# From B2 to B1 by stretching along [111]

**Lecturer:** Stack triangular layers so that each layer's sites lie over triangle centres of the one below, repeating after three layers. Let $a$ be the in-plane site spacing and $c$ the height of three layers. Define $p=(c/a)/(c/a)_{\rm bcc}$. The claims are:

- With identical atoms, $p=1,2,4$ gives bcc, simple cubic (sc) and fcc. Each is stationary in $p$ at fixed volume.
- With species A and B in alternate layers, $p=1$ is B2 (the CsCl structure), $p=2$ is B1 (the NaCl structure), and $p=4$ is rhombohedral $L1_1$, which symmetry does not make stationary.
- Near a cubic structure at $p_0$, to second order in $t=\ln(p/p_0)$,

$$\Delta E=\tfrac23\,V C_{44}\,t^2 .$$

Here $E$ is the static energy of a crystal of volume $V$. I define $C_{44}$ at that volume: a simple shear $\gamma$ along a cube axis, on a cube plane, costs $\tfrac12VC_{44}\gamma^2$.

**Student:** Three famous lattices at powers of two sounds like numerology. Prove it.

## First derivation: angles and symmetry

**Lecturer:** Take three in-plane unit vectors $\mathbf e_i$ that sum to zero, so $\mathbf e_i\cdot\mathbf e_j=-\tfrac12$ for $i\ne j$. The primitive site vectors are

$$\mathbf a_i=\frac{a}{\sqrt3}\,\mathbf e_i+\frac c3\,\hat{\mathbf z}.$$

Their mutual angle $\alpha$ obeys

$$\cos\alpha=\frac{c^2/9-a^2/6}{c^2/9+a^2/3}=\frac{2(c/a)^2-3}{2(c/a)^2+6}.$$

The bcc primitive vectors $\tfrac12(-1,1,1)$, $\tfrac12(1,-1,1)$, $\tfrac12(1,1,-1)$ have $\cos\alpha=-\tfrac13$, hence $(c/a)_{\rm bcc}^2=\tfrac38$. Inserting $c/a=p\sqrt{3/8}$ gives

$$\cos\alpha=\frac{p^2-4}{p^2+8}.$$

So $p=1,2,4$ gives $\cos\alpha=-\tfrac13,0,\tfrac12$. The angles are 109.47°, 90° and 60°: bcc, sc and fcc.

**Student:** But a rhombohedral cell of B2 has right angles, and you assign that angle to $p=2$.

**Lecturer:** You are describing the lattice of one species. My angle belongs to the lattice of all sites, with species ignored. One species occupies every second layer, which doubles its $c/a$, so its own parameter is $2p$. Its angle is therefore 90° in B2, 60° in B1 and 33.56° at $p=4$.

**Student:** And why are the coloured structures B2 and B1?

**Lecturer:** A site $\sum n_i\mathbf a_i$ carries A if $n_1+n_2+n_3$ is even and B if it is odd. At $p=1$, the bcc vectors turn even sums into cube corners and odd sums into cube centres: B2. At $p=2$, the $\mathbf a_i$ are orthogonal and equal, so the species alternate along all three cube edges: B1.

**Student:** Now the energy. Why should the slope vanish?

**Lecturer:** Fixed volume means $d\ln c+2\,d\ln a=0$, while $d\ln c-d\ln a=dt$. Hence $d\ln c=\tfrac23dt$ and $d\ln a=-\tfrac13dt$. With $\mathbf n=(1,1,1)/\sqrt3$ in cube axes, the logarithmic strain is

$$H=t\left(\mathbf n\mathbf n^{T}-\tfrac13 I\right),\qquad H_{xx}=H_{yy}=H_{zz}=0,\quad H_{xy}=H_{yz}=H_{zx}=\tfrac t3 .$$

Cubic symmetry permits one linear term in $E(H)$, proportional to ${\rm tr}\,H$. That trace is zero here, so the slope vanishes, even under hydrostatic pressure.

For the quadratic terms, a twofold rotation about a cube axis reverses two of the three shears. This forbids products of different shears. The threefold axis makes the remaining coefficients equal.

**Student:** You still have to connect that coefficient with your $C_{44}$.

**Lecturer:** A simple shear has $H_{xy}=\gamma/2$ to first order. Its diagonal strains start at order $\gamma^2$ and have zero trace, so they do not enter the energy at second order. Equating the energy with $\tfrac12VC_{44}\gamma^2$ gives $2VC_{44}H_{xy}^2$ for one shear. For our three shears,

$$\Delta E=2VC_{44}\cdot3\left(\frac t3\right)^2=\tfrac23VC_{44}t^2 .$$

**Student:** Could the ions shift inside the cell and spoil this?

**Lecturer:** Every site is an inversion centre, and a homogeneous strain keeps it one. The force on each ion is therefore zero at its strained position, and I follow the branch on which the ions stay there.

**Student:** Then why does $p=4$ fail for AB? The sites still form fcc.

**Lecturer:** The species do not respect the cubic rotations. Planes normal to [111] hold one species. A rotation taking [111] to another body diagonal would carry them onto mixed planes. With one threefold axis left, a linear term in $t$ is allowed. Whether it can really be nonzero is a question for the second route.

## Second derivation: layer spacings and pair sums

**Student:** Start afresh, then. No angles and no invariants of the strain.

**Lecturer:** Let $L$ be the cube edge. The volume per site equals the layer spacing $h=c/3$ times the in-plane area per site, $\sqrt3a^2/2$. So $h$ follows from a count of sites:

| Structure | Volume per site | $a$ | $h$ | $h/a$ |
|---|---|---|---|---|
| bcc | $L^3/2$ | $\sqrt2L$ | $L/(2\sqrt3)$ | $1/(2\sqrt6)$ |
| sc | $L^3$ | $\sqrt2L$ | $L/\sqrt3$ | $1/\sqrt6$ |
| fcc | $L^3/4$ | $L/\sqrt2$ | $L/\sqrt3$ | $2/\sqrt6$ |

The last column is in the ratio $1:2:4$. In B2, successive (111) planes hold corners and centres in turn; in B1 they also alternate in species. These are the coloured structures at $p=1$ and $p=2$.

For the energy, assume a model with smooth pair energies $\phi(s)$ of finite range, where $s$ is the squared distance. They may differ for AA, BB and AB pairs. For a neighbour at $(x,y,z)$, write $r^2=x^2+y^2+z^2$ and $u=(x+y+z)/\sqrt3$. The stretch gives

$$s(t)=e^{4t/3}u^2+e^{-2t/3}(r^2-u^2).$$

At $t=0$, with dots for derivatives in $t$,

$$\dot s=\tfrac23(3u^2-r^2)=\tfrac43(xy+yz+zx),\qquad \ddot s=\tfrac49(r^2+3u^2).$$

The energy is half the sum of $\phi$ over neighbours, added over the central atoms in $V$. Its slope is $\tfrac12\sum\phi'\dot s$. Around a cubic site, the neighbours at $(x,y,z)$ and $(-x,y,-z)$ cancel in $\sum\phi'xy$, and likewise for the other products. The slope is zero.

**Student:** That is the easy half. Where does $\tfrac23$ come from?

**Lecturer:** From the curvature $\tfrac12\sum(\phi''\dot s^2+\phi'\ddot s)$. In cubic sums, cross terms such as $x^2yz$ cancel and the axes are equivalent. So $\dot s^2$ may be replaced by $\tfrac{16}{3}x^2y^2$. Likewise $u^2$ becomes $r^2/3$ and $r^2$ becomes $3y^2$, which turns $\ddot s$ into $\tfrac83y^2$:

$$\ddot E=\tfrac12\sum\left(\tfrac{16}{3}\phi''x^2y^2+\tfrac83\phi'y^2\right).$$

Now apply the defining shear, $s=(x+\gamma y)^2+y^2+z^2$. Its curvature at $\gamma=0$ is

$$VC_{44}=\tfrac12\sum\left(4\phi''x^2y^2+2\phi'y^2\right).$$

Both terms differ by the same factor, so $\ddot E=\tfrac43VC_{44}$. Then $\Delta E=\tfrac12\ddot E\,t^2=\tfrac23VC_{44}t^2$.

**Student:** And your unfinished business at $p=4$?

**Lecturer:** Let the pair energies reach no further than the twelve nearest neighbours, at distance $R$. Six lie in the plane and are alike, with $\dot s=-\tfrac23R^2$. Six lie in the adjacent layers and are unlike; they have $u^2=\tfrac23R^2$ and $\dot s=+\tfrac23R^2$. Per formula unit,

$$\frac{dE}{dt}=2R^2\left(2\phi_{AB}'-\phi_{AA}'-\phi_{BB}'\right).$$

For identical atoms this is zero, as fcc requires. For different species it is nonzero unless the pair slopes happen to balance. So $L1_1$ is not stationary by symmetry.

## What this says for CsCl

**Student:** Give me a number for the real salt.

**Lecturer:** Compiled values for B2 CsCl are a lattice constant of 4.123 Å at 300 K (listed by Wikipedia) and $C_{44}=$ 8 GPa, temperature not stated (listed by Zhong-Li Liu 2023). I treat them as data of one stress-free state and insert them in the static formula. Per formula unit, $\tfrac23VC_{44}=$ 2.33 eV. A stretch $t=$ 0.02 then costs 0.933 meV.

**Student:** So I put $t=\ln2$ and read off the energy of B1?

**Lecturer:** No. The formula is the second-order expansion about B2, and B1 has an expansion of its own. What does carry all the way is the geometry. At the fixed B2 volume, the eight unlike neighbours at 3.57 Å split. Six end at 3.27 Å, and the two on the [111] axis recede to 5.67 Å. Eightfold coordination becomes sixfold.

The distance from an ion to these eight unlike neighbours is plotted against $p$, with the volume per formula unit held at the B2 value of 70.1 Å³. The two curves cross at B2, where all eight neighbours are equally far away. Towards B1 the two on the axis recede steadily, while the other six draw in and reach their smallest distance at B1.

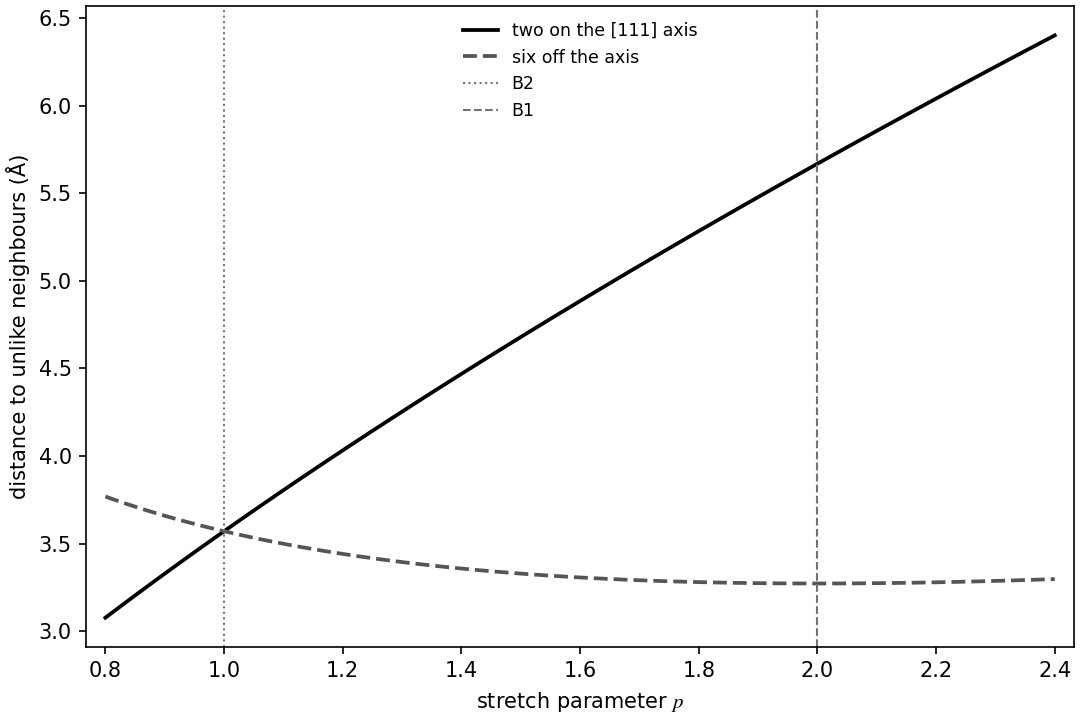

**Student:** Is there a barrier on the way?

**Lecturer:** If $C_{44}>0$ in both B2 and B1 at the chosen volume, both are strict local minima along the path. A continuous $E(p)$ then has a maximum between them.

## What each route assumes

**Student:** Which premises are shared?

**Lecturer:** Both use static energy, fixed volume, homogeneous strain with the ions on their inversion centres, and small $t$ for the quadratic law.

- **The first route** assumes that $E$ is a twice differentiable function of strain with the symmetry of the crystal. It assumes no form of interaction, so many-body forces are included. It shows that a slope at $L1_1$ is allowed, but not that one occurs.
- **The second route** assumes smooth, central pair energies of finite range that do not change with volume or strain. In return, it gives the curvature as an explicit sum and exhibits a nonzero slope at $L1_1$.